# Shear stress at the corners of a buried rectangular stripe

**Question.** A long InGaAs stripe of rectangular cross-section is buried deep in GaAs. I treat stripe and matrix as one isotropic elastic medium, and I let the stripe have a misfit $e$, the same in all three directions. How do I get the shear stress $\sigma_{xy}$ in the cross-section, and what happens to it at the four corners?

## Answer

The shear stress depends on position through the distances to the four corners alone. It is a logarithm of their ratio, and it diverges at each corner.

### Premises and conventions

- The stripe runs along $z$ and fills $|x|<a$, $|y|<b$. Its width is $w=2a$ and its height is $h=2b$.
- "Deep" means that the matrix is unbounded, so no free surface enters.
- Stripe and matrix share Young's modulus $E$ and Poisson's ratio $\nu$. Both are linear elastic and isotropic, strains are small, and the interface is bonded.
- Cut free, the stripe would take the strain $e\,\delta_{ij}$ relative to the matrix. Thus $e>0$ means that the free stripe is larger.
- The deformation is plane strain: $u_z=0$, and $u_x,u_y$ depend on $x,y$ alone. The displacement tends to zero far from the stripe.
- Tensile stress is positive. $\sigma_{xy}$ is the tensor component, so $\sigma_{xy}=2\mu\varepsilon_{xy}$.

Let $\chi(x,y)$ be 1 inside the stripe and 0 outside. The Lamé constants are

$$\mu=\frac{E}{2(1+\nu)},\qquad \lambda=\frac{E\nu}{(1+\nu)(1-2\nu)} .$$

### Step 1: reduce elasticity to a Poisson equation

Stress comes from the elastic strain, which is the total strain $\varepsilon_{ij}$ minus the misfit $e\chi\delta_{ij}$. Hooke's law then reads

$$\sigma_{ij}=\lambda\,\varepsilon_{kk}\,\delta_{ij}+2\mu\,\varepsilon_{ij}-(3\lambda+2\mu)\,e\,\chi\,\delta_{ij}.$$

Try a displacement that is a gradient, $u_i=\partial_i\phi(x,y)$. Then $\varepsilon_{ij}=\partial_i\partial_j\phi$ and $\varepsilon_{kk}=\nabla^2\phi$, and the divergence of the stress is

$$\partial_j\sigma_{ij}=\partial_i\left[(\lambda+2\mu)\nabla^2\phi-(3\lambda+2\mu)\,e\,\chi\right].$$

Equilibrium requires this to vanish. Read in the sense of distributions over the whole plane, the condition covers both the force balance inside each region and the continuity of traction across the interface. It holds if the bracket is zero:

$$\nabla^2\phi=\kappa\,\chi,\qquad \kappa=\frac{3\lambda+2\mu}{\lambda+2\mu}\,e=\frac{1+\nu}{1-\nu}\,e .$$

The last form follows from $3\lambda+2\mu=E/(1-2\nu)$ and $\lambda+2\mu=E(1-\nu)/[(1+\nu)(1-2\nu)]$.

Since $\nabla^2\ln|\mathbf r|=2\pi\,\delta(\mathbf r)$ in two dimensions, a solution is $\phi=\kappa\psi$ with

$$\psi(x,y)=\frac1{2\pi}\int_{-a}^{a}\!dx'\int_{-b}^{b}\!dy'\,\ln\rho,\qquad \rho=\sqrt{(x-x')^2+(y-y')^2}.$$

A constant reference length inside the logarithm would add a constant to $\psi$ and drop out of the displacement.

**Why this is the solution.** Far away, $\nabla\phi$ falls off as the inverse distance, so the displacement tends to zero as required. Suppose a second solution existed. The difference $\mathbf v$ of the two displacements would obey the misfit-free equation

$$(\lambda+\mu)\nabla(\nabla\cdot\mathbf v)+\mu\nabla^2\mathbf v=0$$

in the whole plane. Its divergence gives $\nabla^2(\nabla\cdot\mathbf v)=0$, and applying $\nabla^2$ to the equation itself then gives $\nabla^4\mathbf v=0$. A bounded biharmonic function on the whole plane is constant (Liouville's theorem for biharmonic functions). Since $\mathbf v$ tends to zero, it vanishes.

### Step 2: isolate the shear stress

The misfit term in Hooke's law carries $\delta_{ij}$ and is absent from the $xy$ component. Therefore

$$\sigma_{xy}=2\mu\,\partial_x\partial_y\phi=2\mu\kappa\,\partial_x\partial_y\psi=\frac{E\,e}{1-\nu}\,\partial_x\partial_y\psi .$$

The factor $1+\nu$ in $\kappa$ has cancelled the one in $2\mu=E/(1+\nu)$.

### Step 3: carry the integral to the corners

Take the $y$ derivative first. The differentiated kernel grows as $1/\rho$, which is integrable over an area, so the derivative may go under the integral even when $(x,y)$ lies inside the stripe. Because $\rho$ depends on $y-y'$, we have $\partial_y\ln\rho=-\partial_{y'}\ln\rho$, and the $y'$ integral can be done:

$$\partial_y\psi=-\frac1{2\pi}\int_{-a}^{a}dx'\,\Big[\ln\rho\Big]_{y'=-b}^{y'=b}.$$

What remains are integrals along the top and bottom edges. For $y\neq\pm b$ their integrands are smooth in $x$, so the $x$ derivative may also go under the integral. With $\partial_x\ln\rho=-\partial_{x'}\ln\rho$ the second minus sign cancels the first:

$$\partial_x\partial_y\psi=\frac1{2\pi}\Big[\Big[\ln\rho\Big]_{y'=-b}^{y'=b}\Big]_{x'=-a}^{x'=a}.$$

Number the corners counterclockwise, and let $r_n$ be the distance from $(x,y)$ to corner $n$:

| corner | position | sign of its logarithm |
|---|---|---|
| 1 | $(a,b)$ | $+$ |
| 2 | $(-a,b)$ | $-$ |
| 3 | $(-a,-b)$ | $+$ |
| 4 | $(a,-b)$ | $-$ |

The result is

$$\boxed{\;\sigma_{xy}=\frac{E\,e}{2\pi(1-\nu)}\,\ln\frac{r_1r_3}{r_2r_4}\;}$$

On the lines $y=\pm b$, away from the corners, the same expression follows by taking the two derivatives in the opposite order. The formula thus holds inside the stripe, outside it and on its edges, with the corners excluded. Its magnitude is $E|e|\,|\ln(r_1r_3/r_2r_4)|/[2\pi(1-\nu)]$.

### Step 4: read off the sign

Multiplying out the squared distances gives

$$r_2^2r_4^2-r_1^2r_3^2=16\,ab\,xy .$$

For $xy>0$ the logarithm is therefore negative, and for $xy<0$ it is positive. With $e>0$, the shear stress is negative in the first and third quadrants, positive in the second and fourth, and zero on the two symmetry axes.

### Step 5: approach a corner

Let $r_1=s\to0$. The other distances tend to $r_2\to w$, $r_4\to h$ and $r_3\to\sqrt{w^2+h^2}$, whatever the direction of approach. Hence

$$\sigma_{xy}= S\,\ln\frac{s}{s_0}+o(1),\qquad S=\frac{E\,e}{2\pi(1-\nu)},\qquad s_0=\frac{wh}{\sqrt{w^2+h^2}} .$$

Corner 3 behaves in the same way. At corners 2 and 4 the vanishing distance stands in the denominator, so the sign is reversed. Two consequences follow:

- Each halving of the distance changes the leading form by $-S\ln2$ at corners 1 and 3. The strength $S$ contains no length, while the size and shape of the stripe enter through $s_0$.
- The divergence is integrable. Along a straight segment of length $L$ that starts at corner 1, the mean of the leading form is
$$\frac1L\int_0^L S\ln\frac{s}{s_0}\,ds=S\left(\ln\frac{L}{s_0}-1\right),$$
which is finite. The shear force per unit length of stripe on such a segment, taken parallel to $x$ or $y$, is therefore finite too.

### Numerical illustration

Model the buried InGaAs stripe in GaAs by an isotropic medium with assumed values $E=$ 90 GPa, $\nu=$ 0.3 and $e=$ 0.01. The stripe is 100 nm wide and 20 nm high. These parameters give

- $S=$ 205 MPa,
- $s_0=$ 19.6 nm.

Now move outward from corner 1 along the extension of the top edge, to the point $x=a+s$, $y=b$. There

$$r_1=s,\quad r_2=w+s,\quad r_3=\sqrt{(w+s)^2+h^2},\quad r_4=\sqrt{s^2+h^2}.$$

| $s$ (nm) | $\sigma_{xy}$, full formula (MPa) | $S\ln(s/s_0)$ (MPa) |
|---|---|---|
| 4 | −330 | −325 |
| 2 | −468 | −467 |
| 1 | −609 | −609 |

The values are negative, as Step 4 requires for $e>0$ and $xy>0$. In the last column each halving of $s$ adds $S\ln2=$ 142 MPa to the magnitude. At 1 nm from the corner along this line, the shear stress in the model has magnitude 609 MPa.

Close to the corner the full stress follows the straight line of the leading form; farther out it fades towards zero, while the leading form changes sign at $s_0$. Both are plotted against $s$ on a logarithmic scale, along the extension of the top edge from corner 1. The stripe is 100 nm wide and 20 nm high, with $E=$ 90 GPa, $\nu=$ 0.3 and $e=$ 0.01 held fixed.

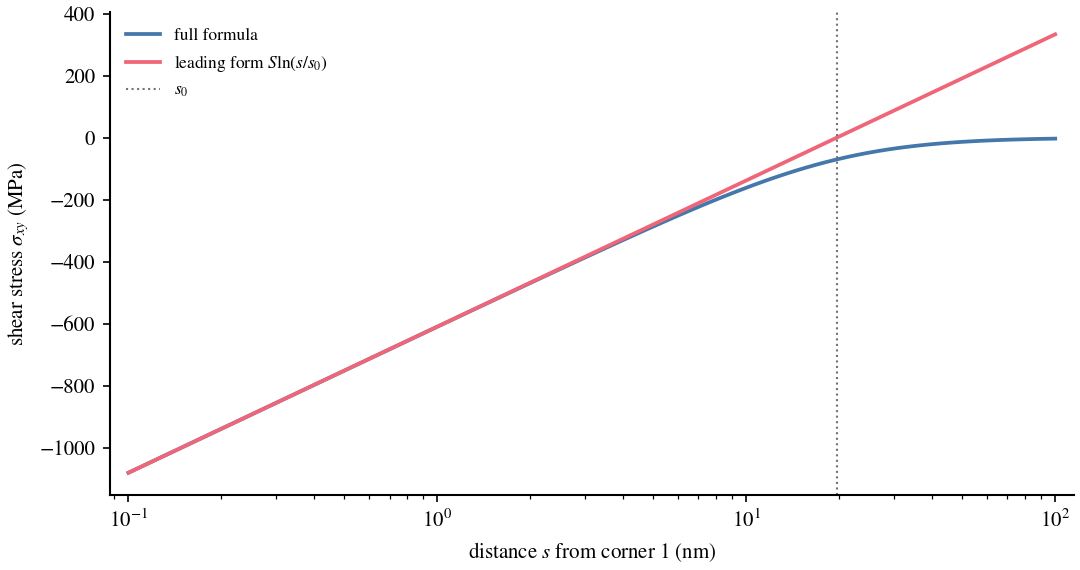

